# Moving dissolution front during external gettering

A silicon wafer contains nickel in two forms: dissolved atoms, which diffuse, and NiSi₂ particles, which do not. A damaged surface captures dissolved nickel. The particles then dissolve from that surface inwards, and a sharp front separates a particle-free zone from a region in which the particles are intact. This page derives the position $s(t)$ of that front.

## Quantities and premises

The coordinate $x$ measures depth, with the damaged surface at $x=0$ and silicon at $x>0$. All concentrations count nickel atoms per volume of wafer.

| Symbol | Meaning |
|---|---|
| $C(x,t)$ | dissolved nickel |
| $P(x,t)$ | nickel bound in particles |
| $C_{\rm eq}$ | dissolved nickel in equilibrium with NiSi₂ |
| $N_p$ | initial value of $P$ |
| $D$ | diffusivity of dissolved nickel |
| $r=C_{\rm eq}/N_p$ | ratio of dissolved to precipitated nickel at the start |

$N_p$ is a density of atoms, not of particles. If there are $n$ particles per volume and each holds $\nu$ nickel atoms, then $N_p=n\nu$.

The premises are:

1. **Constant temperature.** $D$ and $C_{\rm eq}$ are constants, and $C_{\rm eq}$ does not depend on particle size.
2. **Fickian transport.** The flux in the $+x$ direction is $J=-D\,\partial C/\partial x$. Particles are immobile.
3. **Local equilibrium.** Particles exchange nickel with their surroundings so fast that $C=C_{\rm eq}$ wherever $P>0$.
4. **Perfect sink.** $C(0,t)=0$ for $t>0$, and the sink has unlimited capacity.
5. **Uniform start.** At $t=0$, $C=C_{\rm eq}$ and $P=N_p$ for all $x>0$.
6. **Continuum description.** The particles are so closely spaced, compared with $s$, that $P$ can be treated as a smooth density.

The wafer is first taken as infinitely thick. A finite thickness is added later.

## Why the front is sharp

Nickel is conserved, so

$$\frac{\partial}{\partial t}(C+P)=D\,\frac{\partial^2 C}{\partial x^2}.$$

Consider the interior of a region that still contains particles. By premise 3, $C=C_{\rm eq}$ throughout it. Both $\partial C/\partial t$ and $\partial^2C/\partial x^2$ therefore vanish, and the conservation law leaves

$$\frac{\partial P}{\partial t}=0 .$$

Particles inside this region do not shrink. Precipitated nickel can be lost at the edge of the region alone, so $P$ keeps its initial value $N_p$ right up to the edge. With the sink at $x=0$, this gives the structure

- $0<x<s(t)$: $P=0$ and $C$ obeys $\partial C/\partial t=D\,\partial^2C/\partial x^2$;
- $x>s(t)$: $P=N_p$, $C=C_{\rm eq}$ and $J=0$.

The front starts at the surface, $s(0)=0$. A finite diffusion flux requires $C$ to be continuous, hence $C(s,t)=C_{\rm eq}$.

## Nickel balance at the front

The speed of the front follows from the nickel content of a fixed slab $a<x<b$ with $a<s(t)<b$. Per unit area it contains

$$M=\int_a^{s}C\,dx+(b-s)(C_{\rm eq}+N_p).$$

Differentiation, including the moving limit, gives

$$\frac{dM}{dt}=\int_a^{s}\frac{\partial C}{\partial t}\,dx+C_{\rm eq}\frac{ds}{dt}-(C_{\rm eq}+N_p)\frac{ds}{dt}.$$

The diffusion equation turns the integral into a difference of gradients:

$$\frac{dM}{dt}=D\left.\frac{\partial C}{\partial x}\right|_{s^-}-D\left.\frac{\partial C}{\partial x}\right|_{a}-N_p\frac{ds}{dt}.$$

The content can change through the slab faces alone. At $b$ the flux is zero, so

$$\frac{dM}{dt}=J(a)-J(b)=-D\left.\frac{\partial C}{\partial x}\right|_{a}.$$

Equating the two expressions yields the front condition

$$N_p\frac{ds}{dt}=D\left.\frac{\partial C}{\partial x}\right|_{s^-}.$$

The factor on the left is $N_p$, not $N_p+C_{\rm eq}$, because the dissolved concentration has the same value on both sides of the front. The gradient is positive: nickel flows towards the surface while the front moves away from it.

## Similarity solution

Introduce the scaled depth

$$\eta=\frac{x}{2\sqrt{Dt}}$$

and seek a solution $C=C_{\rm eq}\,g(\eta)$ in the particle-free zone. The derivatives are

$$\frac{\partial C}{\partial t}=-C_{\rm eq}\frac{\eta}{2t}\,g'(\eta),\qquad D\frac{\partial^2C}{\partial x^2}=\frac{C_{\rm eq}}{4t}\,g''(\eta).$$

The diffusion equation becomes

$$g''+2\eta g'=0 .$$

One integration gives $g'=A\,e^{-\eta^2}$ with a constant $A$. A second integration, with $g(0)=0$ from the perfect sink, gives $g=B\,\mathrm{erf}(\eta)$, where $B=A\sqrt\pi/2$ and

$$\mathrm{erf}(\eta)=\frac{2}{\sqrt\pi}\int_0^\eta e^{-u^2}du .$$

At the front, $g=1$ at every time. Since $\mathrm{erf}$ is strictly increasing, this fixes $\eta$ there at a constant value $\lambda$. Therefore

$$s(t)=2\lambda\sqrt{Dt},\qquad C(x,t)=C_{\rm eq}\,\frac{\mathrm{erf}\!\left(x/2\sqrt{Dt}\right)}{\mathrm{erf}(\lambda)}\quad(0<x<s).$$

Behind the front $C<C_{\rm eq}$. The silicon there is undersaturated, consistent with $P=0$.

## Equation for λ

The two sides of the front condition are now explicit:

$$\frac{ds}{dt}=\lambda\sqrt{\frac{D}{t}},\qquad D\left.\frac{\partial C}{\partial x}\right|_{s^-}=C_{\rm eq}\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{\mathrm{erf}(\lambda)}.$$

Both vary as $t^{-1/2}$, so a constant $\lambda$ satisfies the condition at all times. Inserting them and cancelling $\sqrt{D/t}$ gives

$$\boxed{\;\sqrt\pi\,\lambda\,e^{\lambda^2}\,\mathrm{erf}(\lambda)=\frac{C_{\rm eq}}{N_p}=r\;}$$

To see that this has one positive root, insert the integral for $\mathrm{erf}(\lambda)$ and substitute $u=\lambda v$. The left side becomes

$$\Phi(\lambda)=2\lambda^2\int_0^1e^{\lambda^2(1-v^2)}\,dv .$$

For $\lambda>0$ both factors increase with $\lambda$. $\Phi$ rises continuously from zero without bound, so it takes each positive value $r$ once.

The deficit $u=C_{\rm eq}-C$ obeys the one-phase Stefan problem: $u$ diffuses, equals $C_{\rm eq}$ at the surface and zero at the front, and drives the front by $N_p\,ds/dt=-D\,\partial u/\partial x$. The uniqueness theorem for classical solutions of that problem, with constant positive surface value and $s(0)=0$, shows that the similarity solution is the solution sought.

## Limit of abundant precipitates

The integral form of $\Phi$ also supplies the limit $N_p\gg C_{\rm eq}$, with bounds on the error. For $0<v<1$ the integrand lies between $1$ and $e^{\lambda^2}$. Hence

$$2\lambda^2<r<2\lambda^2e^{\lambda^2}.$$

The left inequality says $\lambda^2<r/2$. Used in the exponent of the right inequality, it gives $\lambda^2>(r/2)e^{-r/2}$. Together,

$$\frac r2\,e^{-r/2}<\lambda^2<\frac r2 .$$

Define

$$s_0=\sqrt{\frac{2DC_{\rm eq}t}{N_p}} .$$

Since $s=2\lambda\sqrt{Dt}$, the bounds on $\lambda^2$ become

$$s_0\,e^{-r/4}<s<s_0 .$$

As $r\to0$ the two bounds merge, and

$$\boxed{\;s\simeq\sqrt{\frac{2DC_{\rm eq}t}{N_p}}\qquad(N_p\gg C_{\rm eq})\;}$$

The simple formula overestimates the depth for every finite $r$, by a factor smaller than $e^{r/4}$.

The plot below shows the ratio $s/s_0=\lambda\sqrt{2/r}$, which depends on $r$ alone, together with its two bounds. The full solution approaches the simple formula at small $r$ and falls increasingly below it as $r$ grows. At $r=1$ the front reaches 88 % of the depth $s_0$.

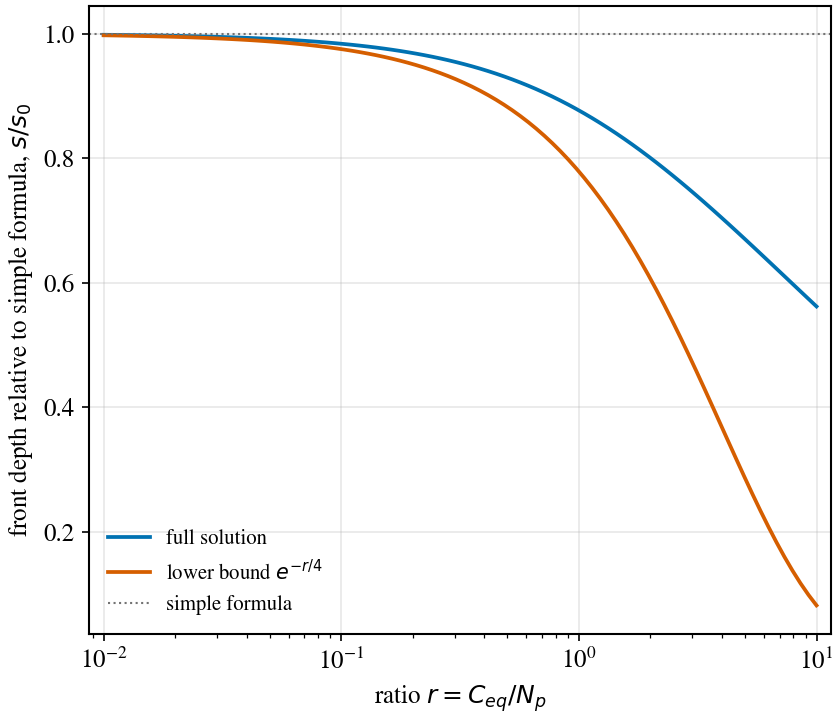

The same limit has a direct physical reading. As $\lambda\to0$, the ratio $\mathrm{erf}(\lambda x/s)/\mathrm{erf}(\lambda)$ tends to $x/s$. The dissolved profile becomes a straight line from zero at the surface to $C_{\rm eq}$ at the front, and it carries a flux of magnitude $DC_{\rm eq}/s$. The front condition reduces to

$$N_p\frac{ds}{dt}=\frac{DC_{\rm eq}}{s},\qquad\text{so}\qquad \frac{d(s^2)}{dt}=\frac{2DC_{\rm eq}}{N_p}.$$

Integration from $s(0)=0$ returns $s_0$. In this limit diffusivity and solubility enter through their product: halving one and doubling the other leaves the front where it was.

## How much nickel reaches the surface

The flux into the sink has magnitude

$$D\left.\frac{\partial C}{\partial x}\right|_{0}=\frac{C_{\rm eq}}{\mathrm{erf}(\lambda)}\sqrt{\frac{D}{\pi t}} .$$

Integrated from $0$ to $t$, it gives the number of atoms collected per area,

$$Q=\frac{2C_{\rm eq}}{\mathrm{erf}(\lambda)}\sqrt{\frac{Dt}{\pi}} .$$

This must equal the nickel missing from the wafer. The precipitates have lost $N_ps$. With the equation for $\lambda$,

$$N_ps=2\lambda N_p\sqrt{Dt}=\frac{2C_{\rm eq}}{\mathrm{erf}(\lambda)}\sqrt{\frac{Dt}{\pi}}\;e^{-\lambda^2}=Q\,e^{-\lambda^2}.$$

The dissolved nickel has lost $\int_0^s(C_{\rm eq}-C)\,dx$. The integral

$$\int_0^\lambda\mathrm{erf}(\eta)\,d\eta=\lambda\,\mathrm{erf}(\lambda)-\frac{1-e^{-\lambda^2}}{\sqrt\pi}$$

gives

$$\int_0^s(C_{\rm eq}-C)\,dx=\frac{2C_{\rm eq}}{\mathrm{erf}(\lambda)}\sqrt{\frac{Dt}{\pi}}\left(1-e^{-\lambda^2}\right)=Q\left(1-e^{-\lambda^2}\right).$$

The two losses add up to $Q$, which closes the balance. The loss of precipitated nickel equals a fraction $e^{-\lambda^2}$ of $Q$, and the net fall in dissolved nickel equals the remainder.

## Finite wafer and clearing time

Let the wafer have thickness $L$, with an opposite face that passes no nickel. That face requires $\partial C/\partial x=0$ at $x=L$. The solution above already has zero gradient everywhere ahead of the front, so it remains valid until the front arrives. Setting $s=L$ gives the time at which the last particles disappear:

$$t_c=\frac{L^2}{4\lambda^2D}.$$

For $N_p\gg C_{\rm eq}$ this becomes $t_c\simeq N_pL^2/(2DC_{\rm eq})$.

A wafer without particles is not yet free of nickel. Dividing the dissolved loss $Q(1-e^{-\lambda^2})$ by $s=Qe^{-\lambda^2}/N_p$ gives a mean deficit $N_p(e^{\lambda^2}-1)$ behind the front. The mean dissolved concentration there is therefore

$$\overline C=C_{\rm eq}\left(1-\frac{e^{\lambda^2}-1}{r}\right).$$

This value does not change with time while the front moves. As $r\to0$, $\lambda^2\to r/2$ in ratio and $\overline C\to C_{\rm eq}/2$, the average of the linear profile. At $t_c$ this concentration is left throughout the wafer as a mean value. Its later removal is ordinary diffusion without a source.

## Numerical illustration: NiSi₂ in silicon at 800 °C

Consider a model wafer of thickness 700 µm, annealed for 600 s with one damaged surface as the perfect sink. The following parameters are assumed, so the results belong to the model:

- diffusivity $D=$ 10⁻⁵ cm²/s;
- equilibrium concentration $C_{\rm eq}=$ 10¹⁶ cm⁻³;
- particle density $n=$ 10¹⁰ cm⁻³;
- nickel atoms per particle $\nu=$ 10⁷.

**Ratio.** The precipitated nickel is $N_p=n\nu=$ 1.00 × 10¹⁷ cm⁻³, and $r=$ 0.100.

**Front constant.** The root of $\sqrt\pi\,\lambda e^{\lambda^2}\mathrm{erf}(\lambda)=r$ is $\lambda=$ 0.2200.

**Front depth.** After the anneal,

$$s=2\lambda\sqrt{Dt}$$

amounts to 341 µm. The limiting formula gives $s_0=$ 346 µm, which exceeds $s$ by 1.6 %. The bound $e^{r/4}$ allows an excess of up to 2.5 %.

**Continuum premise.** The mean particle spacing $n^{-1/3}$ is 4.64 µm, less than one fiftieth of $s$.

**Collected nickel.** The surface has received $Q=$ 3.58 × 10¹⁵ atoms per cm². The loss of precipitated nickel equals 95.3 % of this amount.

**Clearing time.** The front has not yet reached the opposite face. It does so at $t_c=$ 2530 s after the start of the anneal. At that moment the wafer contains no NiSi₂, but it still holds a mean dissolved concentration $\overline C=$ 5.04 × 10¹⁵ cm⁻³.